# Activation energy of contact resistance on a deep-acceptor semiconductor

## The claim and the conventions

I want the temperature dependence of the resistance of a long metal contact on a p-type layer whose acceptors are frozen out. The setting is a Ti-Al contact on Al-doped 4H-SiC, treated as a model contact: its barrier, acceptor level, mass and mobility are assumed.

- $q>0$ is the elementary charge, $k$ the Boltzmann constant, $\beta=1/kT$.
- $\phi$ is the hole barrier, the distance from the metal Fermi level down to the valence-band edge at the interface. I take it as independent of temperature.
- $E_A$ is the height of the acceptor level above the valence-band edge. $N_A$ is the acceptor density, and $N_D$ the density of compensating donors, all ionised, with $N_D<N_A$.
- $\rho_c$ is the specific contact resistance at zero bias (resistance times area), and $R_{sh}$ the sheet resistance of the layer, the same under the contact as beside it.
- $R$ is the front resistance of a contact of width $W$ and length $L$: the voltage between layer and metal at the front edge, divided by the current entering there.

If $R=C\,T^{r}e^{E/kT}$ with constant $C$ and $r$, I call $E$ the activation energy. The local slope of an Arrhenius plot is then
$$E_{app}\equiv\frac{d\ln R}{d\beta}=E-r\,kT ,$$
because $d\ln T/d\beta=-kT$. The power of $T$ shifts the slope by a multiple of $kT$ and leaves $E$ alone.

**Result.** For a long contact $RW=\sqrt{\rho_c R_{sh}}$, and
$$E=\frac{\phi+E_A}{2}\ \ \text{(compensated freeze-out, } p\ll N_D,\ p\ll N_A-N_D),$$
$$E=\frac{\phi}{2}+\frac{E_A}{4}\ \ \text{(uncompensated freeze-out, } N_D\ll p\ll N_A),$$
where $p$ is the free-hole density.

## Route 1: solve for the currents and densities

**The contact as a line.** Let $x$ run from the front edge, $x=0$, to the far end, $x=L$. The metal is at zero potential, the layer at $V(x)$, and the current $I(x)$ flows in the layer along $+x$. Ohm's law in the layer and the loss of current into the metal give
$$\frac{dV}{dx}=-\frac{R_{sh}}{W}I,\qquad \frac{dI}{dx}=-\frac{W}{\rho_c}V .$$
Eliminating $I$,
$$\frac{d^2V}{dx^2}=\frac{V}{L_T^2},\qquad L_T=\sqrt{\rho_c/R_{sh}} .$$
No current leaves through the far end, so $I(L)=0$ and $V\propto\cosh[(L-x)/L_T]$. The ratio $V(0)/I(0)$ is
$$R=\frac{\sqrt{\rho_cR_{sh}}}{W}\coth\frac{L}{L_T}.$$
For $L\gg L_T$ the hyperbolic cotangent tends to 1 and $RW=\sqrt{\rho_cR_{sh}}$.

**The interface.** I use one isotropic valence band of mass $m$ with twofold spin degeneracy, and Boltzmann statistics. Its effective density of states is
$$N_v=2\left(\frac{2\pi mkT}{h^2}\right)^{3/2}.$$
In equilibrium the hole density at the interface is $N_ve^{-\beta\phi}$. The one-way flux per unit density in a Maxwell distribution is
$$\int_0^\infty v\sqrt{\frac{m}{2\pi kT}}\,e^{-mv^2/2kT}dv=\sqrt{\frac{kT}{2\pi m}} .$$
Each direction therefore carries the current density
$$J_0=qN_ve^{-\beta\phi}\sqrt{\frac{kT}{2\pi m}}=\frac{4\pi qmk^2T^2}{h^3}\,e^{-\beta\phi}.$$
Raising the layer by a voltage $V$ above the metal multiplies the flux from the layer by $e^{\beta qV}$ and leaves the flux from the metal unchanged. Hence $J=J_0(e^{\beta qV}-1)$, and the slope at $V=0$ gives
$$\rho_c=\frac{kT}{qJ_0}=\frac{h^3}{4\pi q^2mkT}\,e^{\beta\phi}.$$

The acceptor energy is absent here, although the holes that cross come from a frozen-out layer. To see why, let $\zeta$ be the height of the Fermi level above the valence-band edge in the neutral layer. A hole there faces the barrier $\phi-\zeta$, and the density is $p=N_ve^{-\beta\zeta}$. The product $p\,e^{-\beta(\phi-\zeta)}=N_ve^{-\beta\phi}$ no longer contains $\zeta$. Freeze-out lowers the supply and the barrier seen from the layer together, and the two effects cancel.

**The layer.** Let $g$ be the degeneracy of a neutral acceptor divided by that of an ionised one. The density of ionised acceptors is
$$N_A^-=\frac{N_A}{1+g\,e^{\beta(E_A-\zeta)}}=\frac{N_A\,n_1}{n_1+p},\qquad n_1=\frac{N_v}{g}e^{-\beta E_A},$$
where I replaced $e^{-\beta\zeta}$ by $p/N_v$. Neutrality, $p+N_D=N_A^-$, becomes
$$p^2+(N_D+n_1)p-n_1(N_A-N_D)=0 .$$
Its positive root, in a form without cancellation at small $n_1$, is
$$p=\frac{2n_1(N_A-N_D)}{N_D+n_1+\sqrt{(N_D+n_1)^2+4n_1(N_A-N_D)}} .$$

Two limits follow.

1. Compensated: $n_1\ll N_D$ and $4n_1(N_A-N_D)\ll N_D^2$. The denominator tends to $2N_D$, so
$$p\to\frac{N_A-N_D}{N_D}\,\frac{N_v}{g}\,e^{-\beta E_A}.$$
2. Uncompensated: $N_D^2\ll 4n_1N_A$ and $n_1\ll N_A$. The root $\sqrt{4n_1N_A}$ dominates the denominator, so
$$p\to\sqrt{n_1N_A}=\sqrt{\frac{N_AN_v}{g}}\;e^{-\beta E_A/2}.$$

**Putting the factors together.** The layer has a conducting thickness $t$ independent of temperature and a mobility $\mu\propto T^{-s}$, so $R_{sh}=1/(qp\mu t)$. With $\rho_c\propto T^{-1}e^{\beta\phi}$ and $N_v\propto T^{3/2}$,
$$\sqrt{\rho_cR_{sh}}\propto T^{-5/4+s/2}\exp\!\left[\frac{\phi+E_A}{2kT}\right]\quad\text{(compensated)},$$
$$\sqrt{\rho_cR_{sh}}\propto T^{-7/8+s/2}\exp\!\left[\frac{1}{kT}\left(\frac{\phi}{2}+\frac{E_A}{4}\right)\right]\quad\text{(uncompensated)}.$$
This is the result, with its powers of $T$.

## Route 2: let the slope come from averages

Now I avoid the potential profile, the current–voltage curve, the Fermi level of the layer and the quadratic. I want $d\ln R/d\beta$ directly, and I build it from an invariance argument, a count of transport modes and a free energy.

**The contact by invariance.** Suppose a contact of length $L$ has front resistance $R(L)$. I add a slice $dL$ at the front. It brings a series resistance $R_{sh}\,dL/W$ and a shunt conductance $W\,dL/\rho_c$ to the metal. To first order in $dL$,
$$\frac{dR}{dL}=\frac{R_{sh}}{W}-\frac{W}{\rho_c}R^2=\frac{W}{\rho_c}\left(R_*^2-R^2\right),\qquad R_*=\frac{\sqrt{\rho_cR_{sh}}}{W}.$$
A contact of zero length has infinite $R$. Above $R_*$ the right-hand side is negative, so $R$ falls with length towards the fixed point $R_*$. A contact that no longer notices an added slice has $R=R_*$, and therefore
$$\frac{d\ln R}{d\beta}=\frac12\left(\frac{d\ln\rho_c}{d\beta}+\frac{d\ln R_{sh}}{d\beta}\right).$$

**The interface by modes.** Let $\varepsilon$ be the total hole energy beyond the barrier top, and let every hole with $\varepsilon>0$ whose transverse energy is below $\varepsilon$ be transmitted and every other one reflected. Per unit area, the number of transverse modes open at $\varepsilon$, both spins counted, is
$$M(\varepsilon)=2\,\frac{\pi k_\perp^2}{4\pi^2}=\frac{m\varepsilon}{\pi\hbar^2},\qquad \frac{\hbar^2k_\perp^2}{2m}=\varepsilon .$$
The Landauer formula gives the zero-bias conductance per area. For $\beta\phi\gg1$ the derivative of the Fermi function reduces to its exponential tail, and
$$\frac1{\rho_c}=\frac{q^2}{h}\int_0^\infty M(\varepsilon)\,\beta\,e^{-\beta(\phi+\varepsilon)}\,d\varepsilon .$$
Differentiating the logarithm turns the integral into an average over the transmitted holes:
$$\frac{d\ln\rho_c}{d\beta}=-\frac1\beta+\phi+\langle\varepsilon\rangle,\qquad
\langle\varepsilon\rangle=\frac{\int_0^\infty\varepsilon^2e^{-\beta\varepsilon}d\varepsilon}{\int_0^\infty\varepsilon\,e^{-\beta\varepsilon}d\varepsilon}=2kT .$$
Hence $d\ln\rho_c/d\beta=\phi+kT$.

**The layer by free energy.** I count states at fixed total charge. With $p$ free holes per volume, neutrality leaves $n_0=N_A-N_D-p$ neutral acceptors and $p+N_D$ ionised ones. A free hole at the band edge has energy zero, and a bound one has $-E_A$. By Stirling's formula, the logarithm of the statistical weight per volume is
$$f(p)=p\ln\frac{N_v}{p}+p+N_A\ln N_A-n_0\ln n_0-(p+N_D)\ln(p+N_D)+n_0(\ln g+\beta E_A).$$
The first two terms belong to the free holes. The others count the arrangements of neutral acceptors, their degeneracy and their binding energy. Since $dn_0/dp=-1$,
$$f'(p)=\ln\frac{N_v\,n_0}{g\,p\,(p+N_D)}-\beta E_A .$$
The equilibrium density has $f'(p)=0$. The second derivative is
$$f''(p)=-\left(\frac1p+\frac1{p+N_D}+\frac1{n_0}\right)<0,$$
so the stationary point is a maximum. I need its motion with $\beta$. As $N_v\propto\beta^{-3/2}$, the derivative of $f'$ with respect to $\beta$ at fixed $p$ is $-(E_A+\tfrac32kT)$. Keeping $f'=0$ while $\beta$ changes requires
$$\frac{d\ln p}{d\beta}=-\frac{E_A+\tfrac32kT}{S},\qquad S=1+\frac{p}{p+N_D}+\frac{p}{N_A-N_D-p}.$$

The number $S$ adds the magnitudes of the fractional changes of three populations, each divided by that of $p$: free holes, ionised acceptors and neutral acceptors. In freeze-out the neutral acceptors are plentiful and the last term vanishes. If donors have already ionised many acceptors, $p\ll N_D$, the middle term vanishes too and $S\to1$. Without compensation each free hole leaves one ionised acceptor behind, both populations change by the same fraction, and $S\to2$.

**The slope.** With $d\ln\mu/d\beta=s\,kT$, the sheet resistance has $d\ln R_{sh}/d\beta=(E_A+\tfrac32kT)/S-s\,kT$. Therefore
$$E_{app}=\frac12\left[\phi+kT+\frac{E_A+\tfrac32kT}{S}-s\,kT\right].$$
The two limits are
$$S\to1:\quad E_{app}=\frac{\phi+E_A}2+\left(\frac54-\frac s2\right)kT,$$
$$S\to2:\quad E_{app}=\frac\phi2+\frac{E_A}4+\left(\frac78-\frac s2\right)kT .$$
The terms in $kT$ are those of the powers of $T$ in Route 1, and the activation energies agree. The quarter has a plain origin: one factor one half comes from sharing the ionisation energy between hole and ionised acceptor, the other from the square root of the contact line.

## Numbers for a model contact

I assume a barrier $\phi=$ 0.30 eV, an acceptor energy $E_A=$ 0.20 eV, a degeneracy ratio $g=$ 4, a hole mass of 1 free-electron masses, a mobility of 100 cm²/(V s) at 150 K with exponent $s=$ 2, and a conducting thickness of 1000 nm. Both model layers have the assumed acceptor density $N_A=$ 10¹⁶ cm⁻³. The compensated one has an assumed $N_D=$ 10¹⁵ cm⁻³, the uncompensated one $N_D=0$. The contact is 1 mm long.

At 150 K the quadratic gives $p=$ 3.79 × 10¹² cm⁻³ in the compensated layer, with $p/N_D=$ 0.0038. In the uncompensated layer it gives $p=$ 6.48 × 10¹³ cm⁻³, with $p/N_A=$ 0.0065. Both are in freeze-out. In the compensated layer the Fermi level lies $\zeta=$ 0.190 eV above the band edge, less than $\phi$, so the bands bend towards a barrier at the interface. The specific contact resistance is the same for both layers, 57.4 Ω cm².

Electrons were left out of the neutrality condition. I check this with the compiled band gap of 4H-SiC, 3.26 eV (Deguchi 2016), and an assumed electron density-of-states mass equal to the hole mass. In the compensated layer at 170 K the ratio of electrons to holes is then 3.4 × 10⁻⁸⁶.

The table uses the full quadratic for $p$.

| $T$ (K) | $RW$, compensated (Ω cm) | $RW$, uncompensated (Ω cm) | $E_{app}$, compensated (meV) | $E_{app}$, uncompensated (meV) |
|---|---|---|---|---|
| 130 | 1.97 × 10⁶ | 2.49 × 10⁵ | 252.8 | 198.6 |
| 150 | 9.72 × 10⁴ | 2.35 × 10⁴ | 252.8 | 198.2 |
| 170 | 9810 | 3880 | 250.4 | 197.7 |

The activation energies themselves are 250.0 meV and 200.0 meV. The slopes differ from them by the terms in $kT$ and by the small departure of $S$ from 1 or 2.

Is the contact long? In the uncompensated layer at 130 K the transfer length is 0.0944 mm, and $\coth(L/L_T)$ exceeds 1 by 1.3 × 10⁻⁹. In the compensated layer at 170 K the transfer length is 3370 nm, which is longer than the layer is thick.

## Consequences

**A weakly compensated layer changes its slope.** For $0<N_D\ll N_A$, cooling brings $p$ below $N_D$, so the uncompensated regime gives way to the compensated one. I mark the change by $p=N_D$. Inserting this into $p(p+N_D)=n_1(N_A-N_D-p)$ gives
$$n_1=\frac{2N_D^2}{N_A-2N_D},\qquad S=\frac32+\frac{N_D}{N_A-2N_D}.$$
For $N_D\ll N_A$ the part of the slope without $kT$ is there $\phi/2+E_A/3$, between the two limits. With the same acceptors and an assumed $N_D=$ 10¹³ cm⁻³, the change falls at 127 K, where the full slope is 216.6 meV.

On cooling, the slope of the weakly compensated layer climbs from the uncompensated curve to the compensated one. The curves show $E_{app}$ from the full quadratic against temperature for $N_D=$ 10¹⁵ cm⁻³, 10¹³ cm⁻³ and 0, with $N_A=$ 10¹⁶ cm⁻³, $\phi=$ 0.30 eV, $E_A=$ 0.20 eV and $s=$ 2 held fixed and the contact taken as long at every temperature. The vertical line marks $p=N_D$ in the weakly compensated layer, and the change is spread over tens of kelvins around it.

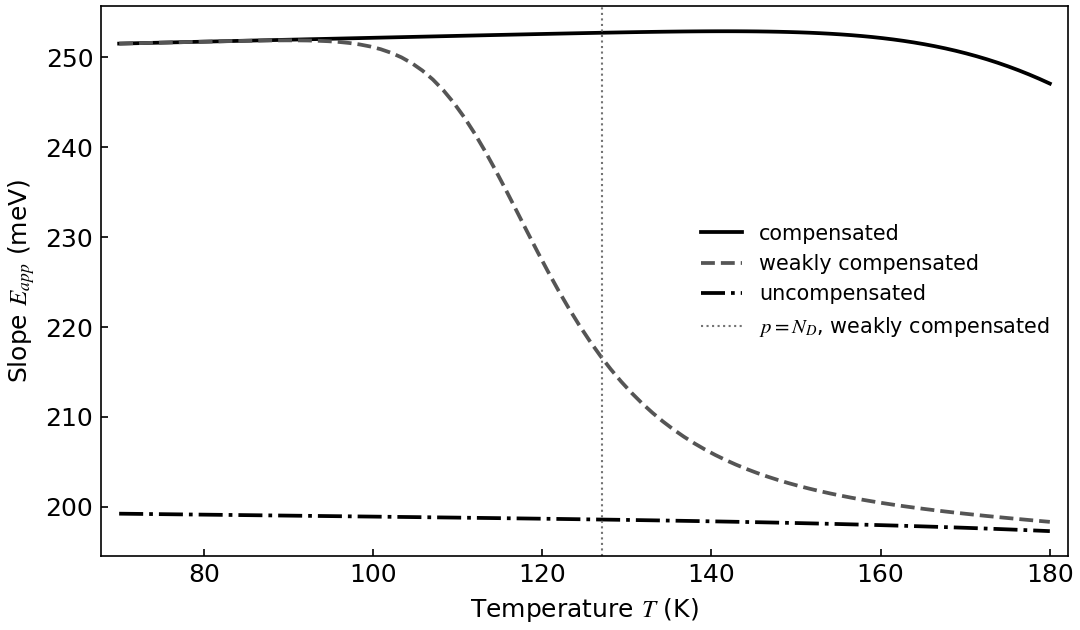

**The barrier follows without knowing the regime.** Let $E_{sh}=d\ln R_{sh}/d\beta$ be the slope of the sheet resistance. Since $(RW)^2=\rho_cR_{sh}$,
$$2E_{app}-E_{sh}=\frac{d\ln\rho_c}{d\beta}=\phi+kT .$$
Neither $S$ nor the mobility exponent remains. In the compensated model layer at 150 K, $E_{app}=$ 252.8 meV and $E_{sh}=$ 192.6 meV. Subtracting $kT$ as well leaves $\phi=$ 300.0 meV, the value I put in. Reading $2E$ as the barrier would instead add $E_A$ in the compensated regime and $E_A/2$ in the uncompensated one.

**A contact can become short on cooling.** Apart from powers of $T$, $L_T=\sqrt{\rho_c/R_{sh}}$ is activated with $(\phi-E_A)/2$ or $\phi/2-E_A/4$. As $T\to0$ the first value holds for any $N_D>0$, and the second for $N_D=0$. If the value that holds is positive, $L_T$ grows without bound as $T\to0$. Once $L\ll L_T$, $\coth(L/L_T)\to L_T/L$ and $R\to\rho_c/(WL)$, whose activation energy is the whole $\phi$. The half-sum belongs to contacts that remain long over the temperature range of the plot.

## What each route assumes

**Both routes** assume:

- a uniform contact in the linear range of small voltages, with the same $R_{sh}$ under the metal as outside it, and no voltage drop across the thickness of the layer or along the metal;
- thermionic transfer over one barrier $\phi$ that is independent of temperature and position, without tunnelling or image-force lowering, and with a transmission that steps from 0 to 1 where the hole energy less its transverse part reaches the barrier top;
- a Maxwell distribution of velocities for the holes that reach the interface, with the layer's holes in equilibrium among themselves up to the barrier top;
- one isotropic parabolic band, Boltzmann statistics for the holes, and one acceptor level with fixed $E_A$ and $g$;
- conduction by band holes, with a power-law mobility and a fixed conducting thickness.

**Route 1** describes the layer by a Fermi level and obtains the two regimes from inequalities between $n_1$, $N_D$ and $N_A$. In return it gives the prefactors, and so the resistance itself.

**Route 2** also assumes a layer large enough for Stirling's formula and for replacing the distribution of $p$ by its maximum. Its contact argument needs a length at which $R$ has reached its fixed point. In return it gives the slope for any degree of ionisation within Boltzmann statistics through the single number $S$, with the two activation energies as its limits $S\to1$ and $S\to2$.